\section*{Grey-pixel edge placement error in multi-beam writing}

\paragraph{Model and conventions.}
A multi-beam writer exposes square pixels of pitch $p$. It places an edge between two grid lines by giving the boundary pixels a reduced (grey) dose. The premises are:
\begin{itemize}
\item The edge is straight, isolated and parallel to the $y$ axis of the grid. Pixels at $x<0$ receive dose 1, the boundary column $0<x<p$ receives the fraction $f$ with $0\le f\le 1$, and pixels at $x>p$ receive none. The unit of dose is the dose inside a large exposed area.
\item Before blurring, each pixel is filled uniformly. Doses add linearly, and there is no background dose.
\item The blur from optics, Coulomb interactions and resist is represented by one isotropic Gaussian, independent of $f$. The rms blur $\sigma$ is its standard deviation along one axis and does not include the pixel width.
\item The printed edge $x_e$ lies where the blurred dose equals $1/2$.
\end{itemize}
The nominal edge is $fp$, the position of a sharp full-dose edge that delivers the same total dose. Define
\begin{equation}
\Delta=x_e-fp,\qquad \epsilon=\frac{p}{\sigma},\qquad q=f(1-f).
\end{equation}
A positive placement error $\Delta$ enlarges the exposed area. Write
\begin{equation}
\varphi(s)=\frac{e^{-s^2/2}}{\sqrt{2\pi}},\qquad
\Phi(s)=\int_{-\infty}^{s}\varphi(s')\,ds',\qquad
\Psi(s)=\Phi(s)-\frac12=\frac12\,\mathrm{erf}\frac{s}{\sqrt2}.
\end{equation}
The function $\Psi$ is odd, increasing, and strictly concave for $s>0$.

\subsection*{Problem 1. Dose profile}
Find the blurred dose $D(x)$. Show that it takes the value $1/2$ at a single point, and that this point lies in the boundary pixel.

\paragraph{Solution.}
With the unit step $\theta$, the unblurred dose is a weighted sum of two sharp edges, one at each border of the boundary pixel:
\begin{equation}
D_0(x)=(1-f)\,\theta(-x)+f\,\theta(p-x).
\end{equation}
Integrating the Gaussian over $y$ leaves the kernel $\varphi(x/\sigma)/\sigma$. Convolution with it turns $\theta(a-x)$ into $\Phi((a-x)/\sigma)$. Hence
\begin{equation}\label{eq:dose}
D(x)=\frac12-(1-f)\,\Psi\!\left(\frac{x}{\sigma}\right)-f\,\Psi\!\left(\frac{x-p}{\sigma}\right).
\end{equation}
The downward slope of the profile is
\begin{equation}\label{eq:slope}
w(x)=-D'(x)=\frac{1-f}{\sigma}\,\varphi\!\left(\frac{x}{\sigma}\right)+\frac{f}{\sigma}\,\varphi\!\left(\frac{x-p}{\sigma}\right)>0 .
\end{equation}
So $D$ falls strictly from 1 to 0 and crosses $1/2$ once. At the pixel borders,
\begin{equation}
D(0)=\frac12+f\,\Psi(\epsilon)\ge\frac12,\qquad
D(p)=\frac12-(1-f)\,\Psi(\epsilon)\le\frac12 ,
\end{equation}
so $0\le x_e\le p$.

\subsection*{Problem 2. Zeros, symmetry and sign of the error}
Find the dose fraction that puts the edge at $x_e=tp$, with $0\le t\le1$. Deduce the zeros, the symmetry and the sign of $\Delta(f)$ for any $\epsilon>0$.

\paragraph{Solution.}
By \eqref{eq:dose} the edge condition is $(1-f)\Psi(t\epsilon)=f\,\Psi((1-t)\epsilon)$. It is linear in $f$, with solution
\begin{equation}\label{eq:inverse}
f(t)=\frac{\Psi(t\epsilon)}{\Psi(t\epsilon)+\Psi((1-t)\epsilon)},\qquad \Delta=p\,[\,t-f(t)\,].
\end{equation}
The ratio $f/(1-f)=\Psi(t\epsilon)/\Psi((1-t)\epsilon)$ increases with $t$, so $f$ and $t$ correspond one to one.

\emph{Zeros.} Equation \eqref{eq:inverse} gives $f=t$ at $t=0$, $1/2$ and $1$. The error vanishes at these three fractions.

\emph{Symmetry.} Since $f(1-t)=1-f(t)$,
\begin{equation}\label{eq:sym}
\Delta(1-f)=-\Delta(f).
\end{equation}

\emph{Sign.} Concavity and $\Psi(0)=0$ make $\Psi(s)/s$ decrease for $s>0$. For $0<t<1/2$ this gives
\begin{equation}
\frac{f}{1-f}=\frac{\Psi(t\epsilon)}{\Psi((1-t)\epsilon)}>\frac{t}{1-t},
\end{equation}
that is, $f>t$. Thus $\Delta<0$ for $0<f<1/2$, and by \eqref{eq:sym} $\Delta>0$ for $1/2<f<1$. The edge is displaced from $fp$ towards the nearer pixel border.

\emph{Wide blur.} As $\epsilon\to0$, $\Psi(t\epsilon)\simeq t\epsilon/\sqrt{2\pi}$ and $f(t)\to t$. The linear rule $x_e=fp$ is the limit $\sigma/p\to\infty$.

\subsection*{Problem 3. Moments of the edge slope}
Treat $w(x)$ as a probability density. Find its mean, variance and third central moment, and express $\Delta$ as a property of this density.

\paragraph{Solution.}
The function $w$ is positive and integrates to 1. By \eqref{eq:slope} it is the density of
\begin{equation}
X=fp+pu+\sigma Z ,
\end{equation}
where $Z$ is a standard normal variable and the independent variable $u$ equals $-f$ with probability $1-f$ and $1-f$ with probability $f$. Angle brackets denote averages. The moments of $u$ are
\begin{equation}
\mu_n=\langle u^n\rangle=(1-f)(-f)^n+f(1-f)^n .
\end{equation}
Factoring out $q$ and using $(1-f)^2+f^2=1-2q$ gives
\begin{equation}\label{eq:mu}
\mu_1=0,\qquad \mu_2=q,\qquad \mu_3=q(1-2f),\qquad \mu_5=\mu_3(1-2q).
\end{equation}
With $\langle Z\rangle=\langle Z^3\rangle=0$ and $\langle Z^2\rangle=1$,
\begin{equation}\label{eq:moments}
\langle X\rangle=fp,\qquad
\langle (X-fp)^2\rangle=\sigma^2+qp^2,\qquad
\langle (X-fp)^3\rangle=\mu_3p^3 .
\end{equation}
Since $D(x)=\int_x^\infty w(x')\,dx'$, the half-dose edge is the median of $w$. The nominal edge is its mean. The placement error is therefore the median minus the mean.

\subsection*{Problem 4. Expansion for wide blur}
For $\sigma\gg p$, find the leading term of $\Delta$ and its first correction.

\paragraph{Solution.}
Put $x_e=fp+\sigma z$, so that $\Delta=\sigma z$. The two arguments in \eqref{eq:dose} become $z+f\epsilon$ and $z-(1-f)\epsilon$, which are the two values of $z-\epsilon u$. The edge condition reads
\begin{equation}\label{eq:edge}
\langle\Psi(z-\epsilon u)\rangle=(1-f)\,\Psi(z+f\epsilon)+f\,\Psi\big(z-(1-f)\epsilon\big)=0 .
\end{equation}
The left side is analytic, vanishes at $z=\epsilon=0$, and has $z$ derivative $\varphi(0)\neq0$ there. By the implicit function theorem $z$ is a power series in $\epsilon$ near $\epsilon=0$. The condition is unchanged under $(z,\epsilon)\to(-z,-\epsilon)$, so the series is odd.

Use
\begin{equation}
\sqrt{2\pi}\,\Psi(s)=s-\frac{s^3}{6}+\frac{s^5}{40}+O(s^7),\qquad s=z-\epsilon u .
\end{equation}
Because $\mu_1=0$, we have $\langle s\rangle=z$, and the term of order $\epsilon$ in $z$ vanishes. Hence $z=c_3\epsilon^3+c_5\epsilon^5+O(\epsilon^7)$, and
\begin{equation}
\langle s^3\rangle=z^3+3\mu_2\epsilon^2z-\mu_3\epsilon^3,\qquad
\langle s^5\rangle=-\mu_5\epsilon^5+O(\epsilon^7).
\end{equation}
The term $z^3$ is of order $\epsilon^9$. Equation \eqref{eq:edge} becomes
\begin{equation}
z-\frac{\mu_2}{2}\,\epsilon^2z+\frac{\mu_3}{6}\,\epsilon^3-\frac{\mu_5}{40}\,\epsilon^5=O(\epsilon^7).
\end{equation}
Comparing powers of $\epsilon$ and inserting \eqref{eq:mu},
\begin{equation}
c_3=-\frac{\mu_3}{6},\qquad
c_5=\frac{\mu_5}{40}-\frac{\mu_2\mu_3}{12}=\frac{\mu_3\,(3-16q)}{120}.
\end{equation}
The leading error $\Delta_1=\sigma c_3\epsilon^3$ is
\begin{equation}\label{eq:lead}
\boxed{\;\Delta_1=-\frac{p^3}{6\sigma^2}\,f(1-f)(1-2f)\;}
\end{equation}
and with the next term
\begin{equation}\label{eq:next}
\Delta=\Delta_1\left[1-\frac{3-16q}{20}\,\epsilon^2+O(\epsilon^4)\right].
\end{equation}
By \eqref{eq:moments}, $\Delta_1$ is minus the third central moment of the edge slope divided by $6\sigma^2$. It has the zeros, the symmetry and the sign found in Problem 2.

\subsection*{Problem 5. Worst case and compensation}
(a) Find the largest $|\Delta|$ over $f$ for $\sigma\gg p$. (b) Find the largest pitch that keeps $|\Delta_1|$ within a budget $b$. (c) Find the dose fraction that cancels the leading error for a target edge $tp$.

\paragraph{Solution.}
(a) Since $\mu_3=f-3f^2+2f^3$, its derivative is $1-6f+6f^2=1-6q$. This vanishes at $q=1/6$, that is, at
\begin{equation}
f_\pm=\frac12\left(1\pm\frac1{\sqrt3}\right),\qquad f_-=0.211,\quad f_+=0.789.
\end{equation}
There $1-2f_\pm=\mp1/\sqrt3$ and $\mu_3=\mp1/(6\sqrt3)$. As $\mu_3$ vanishes at both ends of the interval, these are its extreme values, and
\begin{equation}\label{eq:max}
\boxed{\;\Delta_{\max}\equiv\max_f|\Delta_1|=\frac{p^3}{36\sqrt3\,\sigma^2}\approx 0.0160\,\frac{p^3}{\sigma^2}\;}
\end{equation}
The error is negative at $f_-$ and positive at $f_+$. At fixed blur, halving the pitch divides $\Delta_{\max}$ by 8. At fixed pitch, halving the blur multiplies it by 4.

The correction in \eqref{eq:next} moves the extrema by $O(\epsilon^2)$ in $f$. Because $\Delta_1$ is stationary there, this move changes the extreme value at relative order $\epsilon^4$. Setting $q=1/6$ in \eqref{eq:next} therefore gives
\begin{equation}\label{eq:maxnext}
\max_f|\Delta|=\Delta_{\max}\left[1-\frac{\epsilon^2}{60}+O(\epsilon^4)\right].
\end{equation}

(b) Solving $\Delta_{\max}\le b$ for the pitch,
\begin{equation}\label{eq:pitch}
p\le p_b=\left(36\sqrt3\,\sigma^2b\right)^{1/3}.
\end{equation}

(c) By \eqref{eq:lead}, $x_e/p=f-\epsilon^2f(1-f)(1-2f)/6+O(\epsilon^4)$. Setting this equal to $t$ and iterating once,
\begin{equation}\label{eq:comp}
f=t+\frac{\epsilon^2}{6}\,t(1-t)(1-2t).
\end{equation}
The remaining error is $O(p\epsilon^4)$. The closed form \eqref{eq:inverse} removes this remainder as well.

\subsection*{Problem 6. Dose error and finite grey levels}
(a) All doses are multiplied by $1+\eta$, with $|\eta|\ll1$, while the threshold stays fixed. Find the edge shift to first order in $\eta$. (b) The fraction is restricted to $f=k/N$ with $k=0,1,\dots,N$, and the level nearest to the target $t$ is used. Find the $N$ at which the largest rounding error equals $\Delta_{\max}$.

\paragraph{Solution.}
(a) The new edge obeys $(1+\eta)D(x_e+\delta x)=1/2$. To first order, $\eta/2-w(x_e)\,\delta x=0$. From \eqref{eq:slope}, with $z=O(\epsilon^3)$ and $\sqrt{2\pi}\,\varphi(s)=1-s^2/2+O(s^4)$,
\begin{equation}
w(x_e)=\frac{\langle\varphi(z-\epsilon u)\rangle}{\sigma}
=\frac{1}{\sigma\sqrt{2\pi}}\left[1-\frac{q\epsilon^2}{2}+O(\epsilon^4)\right].
\end{equation}
To this order it is the peak slope of a Gaussian edge with the variance $\sigma^2+qp^2$ of \eqref{eq:moments}. The shift is
\begin{equation}\label{eq:eta}
\delta x=\eta\,\sigma\sqrt{\frac{\pi}{2}}\left[1+\frac{q\epsilon^2}{2}+O(\epsilon^4)\right].
\end{equation}
At this order the sensitivity to dose is greatest at $f=1/2$, where $q=1/4$ and $\Delta$ itself vanishes.

(b) Rounding gives $|f-t|\le1/(2N)$. Since $x_e-tp=p(f-t)+\Delta$,
\begin{equation}\label{eq:round}
|x_e-tp|\le\frac{p}{2N}+\max_f|\Delta| .
\end{equation}
The rounding term $p/(2N)$ equals $\Delta_{\max}$ at
\begin{equation}\label{eq:levels}
N_*=18\sqrt3\,\frac{\sigma^2}{p^2}.
\end{equation}
For $N<N_*$ the rounding term is the larger of the two.

\subsection*{Problem 7. Pixels of 5 nm with 8 nm blur}
A wafer is written with $p=5$ nm and $\sigma=8$ nm.
(a) Find the worst-case placement error.
(b) Compare \eqref{eq:lead} and \eqref{eq:next} with the numerical root of \eqref{eq:edge}.
(c) Compensate an edge aimed at $f_-p$.
(d) For an assumed $N=15$, an assumed dose error $\eta=0.01$ and an assumed budget $b=0.1$ nm, compare the errors of this model and find the largest pitch.

\paragraph{Solution.}
(a) Here $\epsilon=0.625$ and $p^3/\sigma^2=1.95$ nm. Equation \eqref{eq:max} gives
\begin{equation}
\Delta_{\max}=0.0313\ \mathrm{nm},
\end{equation}
or 0.626\,\% of the pitch. The edge falls short by this amount at the nominal position $f_-p=1.06$ nm and overshoots by it at $f_+p=3.94$ nm. The correction \eqref{eq:maxnext} lowers the value by 0.65\,\%, to 0.0311 nm. Numerical maximisation of $|\Delta|$ from \eqref{eq:inverse}, without expansion in $\epsilon$, gives 0.0311 nm at $f=0.216$.

(b) The table lists lengths in nm. Errors for $f>1/2$ follow from \eqref{eq:sym}.
\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ & $fp$ & $\Delta_1$ & $\Delta$ from \eqref{eq:next} & $\Delta$ from the root of \eqref{eq:edge}\\
\hline
$1/8$ & $0.625$ & $-0.02670$ & $-0.02605$ & $-0.02604$\\
$1/4$ & $1.250$ & $-0.03052$ & $-0.03052$ & $-0.03050$\\
$3/8$ & $1.875$ & $-0.01907$ & $-0.01935$ & $-0.01935$\\
$1/2$ & $2.500$ & $0$ & $0$ & $0$\\
\hline
\end{tabular}
\end{center}
At $f=1/4$ the factor $3-16q$ vanishes, so the two series values coincide. Among these rows the leading term deviates most from the root at $f=1/8$, by 2.5\,\%. The two-term values agree with the roots to better than one part in a thousand.

The dose fraction $f$ runs over its whole range in the plot, which compares the root of \eqref{eq:edge} with the leading term $\Delta_1$ at $p=5$ nm, for $\sigma=8$ nm and for half that blur. The error vanishes at $f=0$, $1/2$ and $1$, with a minimum near $f_-$ and a maximum near $f_+$. At $\sigma=8$ nm the two curves almost coincide; halving the blur makes the extrema nearly four times as large, and $\Delta_1$ then overestimates them slightly.

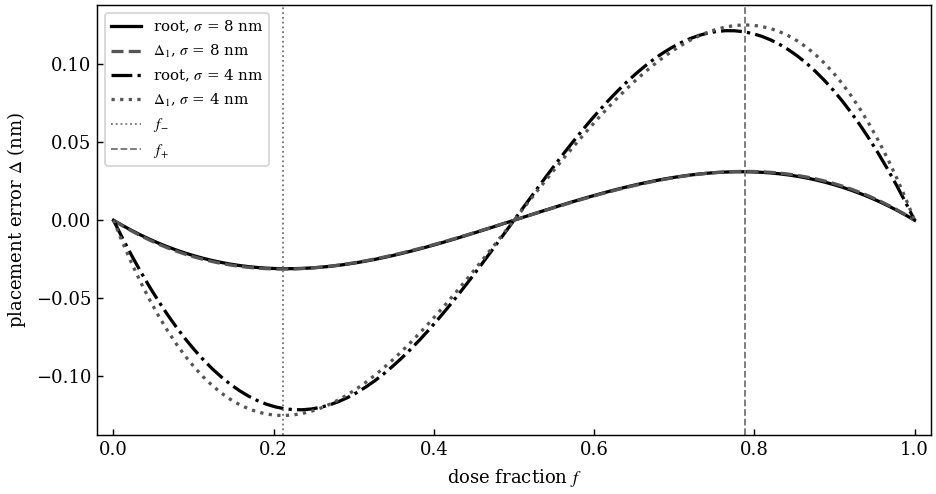

(c) For $t=f_-=0.2113$, equation \eqref{eq:comp} gives $f=0.2176$. Solving \eqref{eq:edge} with this fraction leaves a distance from the target that is 0.68\,\% of the uncompensated one.

(d) The rounding term in \eqref{eq:round} is $p/(2N)=0.167$ nm, which is 5.3 times $\Delta_{\max}$. By \eqref{eq:levels} the two are equal at $N_*=79.8$. The compensation in (c) changes $f$ by 0.0063, less than half the level spacing, $1/(2N)=0.033$.

By \eqref{eq:eta}, to first order in $\eta$ the dose error shifts the edge by 0.100 nm at $f=0$ and by 0.105 nm at $f=1/2$. At $f=0$ a dose error of 0.31\,\% produces a shift equal to $\Delta_{\max}$.

Equation \eqref{eq:pitch} gives $p_b=7.36$ nm. At that pitch, numerical maximisation from \eqref{eq:inverse} gives an error of 0.0985 nm, within the budget.

With 5 nm pixels and 8 nm blur, the rule $x_e=fp$ thus holds in this model to 0.031 nm. This is below the assumed budget, and smaller than both the rounding term and the shift from the assumed dose error.